COUNTING ATOMS FROM A SLOPE: NUCLEATION OF SILVER ON A PLATINUM CONTACT

A metal deposit on a foreign electrode starts from clusters of a few atoms. This guide derives how the steady nucleation rate J depends on the overpotential, and how the slope of ln J reveals the number of atoms n* in the critical cluster:

d ln J / d|η| = (n* + α) z e / kT.

The derivation also shows which integers n* can occur and how sharply one gives way to the next. At each line marked PREDICT, cover what follows and write down your own answer first.

1. SYMBOLS AND PREMISES

The overpotential η is the electrode potential minus the equilibrium potential of the bulk deposit in the same solution. Deposition has η < 0, so we work with |η|. The ion carries the charge +ze, with e > 0 the elementary charge; k is Boltzmann's constant and T the temperature. A convenient pure number is

x = z e |η| / kT.

J counts nuclei per area and time. The premises are these.

(a) Temperature and ion activity are fixed. Only the electrode potential is varied.

(b) Clusters form on active sites, N₀ per area, with at most one cluster on each. The density of empty sites is held at N₀.

(c) A cluster gains or loses one atom at a time, by direct exchange with the solution.

(d) Φ(n) is the work of forming an n-atom cluster on a site at η = 0. It does not depend on η. An empty site is the cluster n = 0, with Φ(0) = 0.

(e) Each cluster gains atoms at the frequency f = ν exp(αx). The constant ν and the cathodic transfer coefficient α, with 0 < α < 1, are the same for all sizes. Here α multiplies the full ion charge ze.

(f) A cluster that reaches M atoms is counted as a nucleus and leaves the chain of sizes 0, 1, …, M−1.

2. THE WORK OF FORMING A CLUSTER

At η = 0 an ion in solution together with z electrons in the electrode has the same free energy as one atom of the bulk deposit. Now lower the electrode potential by |η|.

PREDICT: does the free energy of the ion plus its electrons go up or down, and by how much?

An electron has charge −e, so lowering the potential by |η| raises its energy by e|η|. The z electrons together gain ze|η|. The ion in solution and the neutral atom in the metal are unchanged. Each discharged ion therefore releases an extra ze|η|, and a cluster of n atoms costs

ΔG(n) = Φ(n) − n z e |η|.   (1)

With φ(n) = Φ(n)/kT this reads ΔG(n)/kT = φ(n) − nx.

The first term is the price of being a small cluster instead of bulk metal. The second is the driving force, and it is proportional to the number of atoms.

3. HOW FAST A CLUSTER LOSES ATOMS

Let g(n+1) be the frequency at which a cluster of n+1 atoms loses one. It cannot be chosen freely once f and ΔG are given.

PREDICT: which imagined situation ties g(n+1) to f?

Imagine that growth beyond some size is blocked. The clusters then reach equilibrium, with populations proportional to

C(n) = N₀ exp[−ΔG(n)/kT].   (2)

In equilibrium, detailed balance makes each step run equally often both ways:

f C(n) = g(n+1) C(n+1).   (3)

The frequencies f and g belong to individual clusters and do not depend on the imagined block. Relation (3) therefore also holds when growth is free. Solving it with (1) and (2) gives

g(n+1) = f exp[φ(n+1) − φ(n) − x]
       = ν exp[φ(n+1) − φ(n)] exp[−(1−α)x].

The loss frequency falls with overpotential, with the complementary coefficient 1−α. Premise (e) and detailed balance together thus reproduce the cathodic and anodic factors of Butler–Volmer kinetics.

4. THE STEADY RATE

Let N(n) be the actual density of clusters of size n. The net flux from n to n+1 is

J(n) = f N(n) − g(n+1) N(n+1).

In the steady state no N(n) changes, so what enters each size must leave it. All the fluxes J(n) are then equal to one value J.

PREDICT: the unknown densities N(n) must be eliminated. Which ratio makes the two terms of the flux look alike?

Use R(n) = N(n)/C(n). By (3), g(n+1) N(n+1) = g(n+1) C(n+1) R(n+1) = f C(n) R(n+1). Hence

J = f C(n) [R(n) − R(n+1)].

Divide by f C(n):

J / [f C(n)] = R(n) − R(n+1).   (4)

Sum (4) over n = 0, 1, …, M−1. On the right every intermediate R appears once with each sign and cancels, leaving R(0) − R(M). Premise (b) gives R(0) = 1, because C(0) = N₀. Premise (f) gives R(M) = 0. So

J Σ 1/[f C(n)] = 1.

Insert f = ν exp(αx) and C(n) from (2), and define K = νN₀:

J = K / S(x),   S(x) = Σ exp[φ(n) − (n+α)x],   n = 0 … M−1.   (5)

Each term of S acts like a resistance in series. A size that is costly to populate contributes a large term and slows the whole chain.

PREDICT: what does (5) become for M = 1, when the first atom on a site already counts as a nucleus?

One term is left, with n = 0, and J = K exp(αx). This is the site density times the attachment frequency, as it must be.

For M = 2 there is one unknown density, N(1). Balancing its gain and loss gives f N₀ = [f + g(1)] N(1). The rate is then

J = f N(1) = f N₀ / [1 + g(1)/f] = K exp(αx) / {1 + exp[φ(1) − x]},

which is (5) with two terms.

5. THE SLOPE BEFORE ANY APPROXIMATION

PREDICT: differentiate ln J with respect to x. What kind of quantity appears?

From (5), ln J = ln K − ln S. Differentiating each exponential in S brings down the factor −(n+α), so

d ln J / dx = Σ (n+α) w(n),   w(n) = exp[φ(n) − (n+α)x] / S.

The weights w(n) are positive and add up to 1. Writing ⟨n⟩ = Σ n w(n) and returning to |η|,

d ln J / d|η| = (⟨n⟩ + α) z e / kT.   (6)

The slope measures an average cluster size plus the transfer coefficient. The weights have a direct meaning. Because J/[f C(n)] = w(n), equation (4) says that w(n) is the share of the total fall of R, from 1 to 0, that occurs at the step from n to n+1. The average thus runs over the places where the chain is held up.

PREDICT: does the slope grow or shrink as |η| rises?

The factor exp(−αx) is common to all terms and cancels in the weights, so w(n) is proportional to exp[φ(n) − nx]. Differentiating gives dw(n)/dx = (⟨n⟩ − n) w(n). Multiply by n and sum:

d⟨n⟩/dx = ⟨n⟩² − ⟨n²⟩ = −⟨(n − ⟨n⟩)²⟩.   (7)

The right side is minus a variance, so it cannot be positive. A larger overpotential shifts the hold-up towards smaller clusters, and ln J is a concave function of |η|.

6. ONE CLUSTER DOMINATES

The weight w(n) is proportional to exp[ΔG(n)/kT]. The largest weight therefore belongs to the size with the highest work of formation. This is the critical cluster n*, and its work is

ΔG* = max over n of [Φ(n) − n z e |η|].

Call its weight w*. By the definition of the weights, S = exp[φ(n*) − (n*+α)x]/w*, and (5) becomes

J = w* K exp[−Φ(n*)/kT] exp[(n*+α) z e |η| / kT].   (8)

PREDICT: how small can w* be?

The M weights add up to 1, so the largest is at least 1/M. It is at most 1. Hence ln J lies between the straight-line expression

L = ln K − Φ(n*)/kT + (n*+α) z e |η| / kT

and L − ln M.

How close is the slope to n* + α? Let δ be the gap, in units of kT, between ΔG* and the next highest ΔG(n). Each of the other M−1 weights is at most w* exp(−δ), so

1 − w* ≤ (M−1) exp(−δ).

No size in the chain differs from n* by more than M−1, so

|⟨n⟩ − n*| ≤ (M−1)(1 − w*) ≤ (M−1)² exp(−δ).   (9)

When δ is large enough to make the last expression small, w* tends to 1 and ⟨n⟩ tends to n*. Equation (8) then becomes the atomistic rate law

J = K exp[−Φ(n*)/kT] exp[(n*+α) z e |η| / kT],

and (6) becomes

d ln J / d|η| = (n* + α) z e / kT.   (10)

7. THE NUCLEATION THEOREM

PREDICT: how does ΔG* itself respond to the driving force ze|η|?

As long as n* keeps its value, ΔG* = Φ(n*) − n* z e |η|, with Φ(n*) constant by premise (d). Therefore

d(ΔG*) / d(z e |η|) = −n*.   (11)

This is the nucleation theorem for the present chain. It requires no formula for Φ(n), and in particular no surface energy. Comparing (11) with (10) separates the two parts of the slope: n* comes from the barrier, and α comes from the attachment frequency f.

8. WHICH INTEGERS OCCUR

It is tempting to say that every integer takes its turn as critical size. Test this with the definition. Size n is critical when Φ(n) − n z e |η| is at least as large as the same expression for every other size m.

PREDICT: what does a smaller size m < n demand of |η|, and what does a larger one demand?

Rearranging the inequality for m < n gives an upper limit:

z e |η| ≤ [Φ(n) − Φ(m)] / (n − m).

For m > n, the division by a positive m − n gives a lower limit:

z e |η| ≥ [Φ(m) − Φ(n)] / (m − n).

Size n is critical over an interval of non-zero width if its smallest upper limit exceeds its largest lower limit. For 0 < n < M−1 this means that the point (n, Φ(n)) lies above every straight line joining a point at a smaller size to a point at a larger size. A cluster that is too stable compared with its neighbours fails the test, and its integer is skipped.

The empty site n = 0 has no smaller competitor. It has no upper limit and remains critical at all higher overpotentials within the premises.

The function L is thus made of straight pieces, one for each integer that passes the test. At a boundary two sizes, n₁ > n₂, have equal ΔG.

PREDICT: if these two sizes carry all the weight, what is the slope at the boundary?

Each has weight 1/2, so ⟨n⟩ = (n₁ + n₂)/2. Away from the boundary the ratio w(n₁)/w(n₂) changes by a factor exp(1) whenever |η| changes by kT/[z e (n₁ − n₂)]. The corner in L is therefore rounded in ln J over a range set by this voltage.

9. ILLUSTRATION: SILVER ON A PLATINUM MICROELECTRODE BY DOUBLE PULSE

A platinum microelectrode contact of area 10⁻⁶ cm² at 300 K is in a solution of silver ions with z = 1. A first pulse of overpotential |η| and duration t creates nuclei. A second pulse, at lower overpotential, grows them to countable size. We take the steady rate to hold throughout the first pulse, every nucleus it forms to be large enough to keep growing in the second, and the second pulse to add no nuclei. The mean count per double pulse is then J A t, with A the electrode area.

The cluster energies are those of a model. Let the silver atoms form flat islands on a square lattice, each with the largest possible number B(n) of side-by-side bonds, and let

Φ(n) = n a − B(n) b.

The assumed cost of an isolated atom is a = 0.34 eV, and the assumed energy of one bond is b = 0.16 eV. We also assume α = 0.5, ν = 1000 per second and N₀ = 10⁹ per cm², and set M = 9. The results below are results of this model.

Use the first pulse at 0.125 V in one series and at 0.135 V in another. Midway between them, (1) gives:

n = 0: B = 0, ΔG = 0
n = 1: B = 0, ΔG = 0.21 eV
n = 2: B = 1, ΔG = 0.26 eV
n = 3: B = 2, ΔG = 0.31 eV
n = 4: B = 4, ΔG = 0.20 eV
n = 5: B = 5, ΔG = 0.25 eV
n = 6: B = 7, ΔG = 0.14 eV
n = 7: B = 8, ΔG = 0.19 eV
n = 8: B = 10, ΔG = 0.08 eV

PREDICT: which cluster is critical, and over what range of |η|?

The highest entry is at n* = 3. Its smallest upper limit comes from m = 2 and m = 1, which both give a − b. Its largest lower limit comes from m = 5 and m = 7, which both give a − 3b/2. With z = 1 the trimer is therefore critical from 0.100 V to 0.180 V, and both pulse heights lie inside this range.

Above it, the single atom is critical up to a/e = 0.340 V, and beyond that the empty site. The dimer merely ties with its neighbours at one point. The tetramer closes a square, gains two bonds at once, and is skipped.

Now evaluate (5) with all nine terms, at both pulse heights:

At 0.125 V: J = 2.95 × 10⁷ per cm² and second.
At 0.135 V: J = 1.17 × 10⁸ per cm² and second.

With t = 0.05 s the mean counts are 1.48 and 5.84 nuclei. They occupy fewer than one active site in a hundred, in keeping with premise (b).

The use of the steady rate can be checked too. Departures from the steady state decay at the eigenvalues of the rate matrix for sizes 1 to 8. The slowest decay time is 0.0012 s at the lower pulse height and 7.0 × 10⁻⁴ s at the higher one, both less than a twentieth of the pulse.

PREDICT: what critical size would an observer infer from the two mean counts alone?

Area and duration are the same in both series and cancel in the ratio of the counts. Replacing the derivative in (10) by the difference quotient,

n* + α ≈ (kT/ze) ln(5.84/1.48) / (0.135 V − 0.125 V) = 3.56.

Subtracting α leaves 3.06, and the nearest integer is 3. The small excess has its source in (6): the slope reports ⟨n⟩, which is 3.05 at the midpoint, where the trimer carries a share w* = 0.776 of the weight.

The average size ⟨n⟩ from all nine terms is compared here with the critical size n* as |η| varies, at T = 300 K with a = 0.34 eV and b = 0.16 eV. While n* jumps from 7 to 3, then to 1 and 0, ⟨n⟩ falls smoothly through each jump and flattens near 3 and near 1. The midpoint of the two pulse heights lies on the flatter stretch near 3.

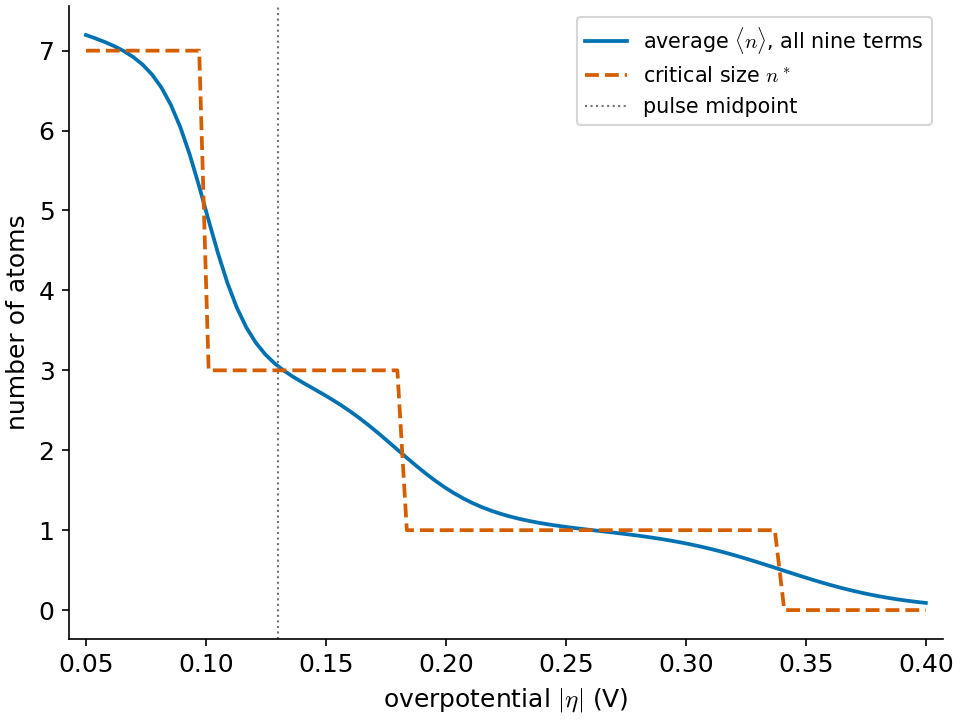

On the trimer's straight piece, (10) means a tenfold rise in J for every 0.0170 V. On the single-atom piece the same rise takes 0.0397 V. The double-pulse counts thus recover the three-atom critical cluster that was built into the model.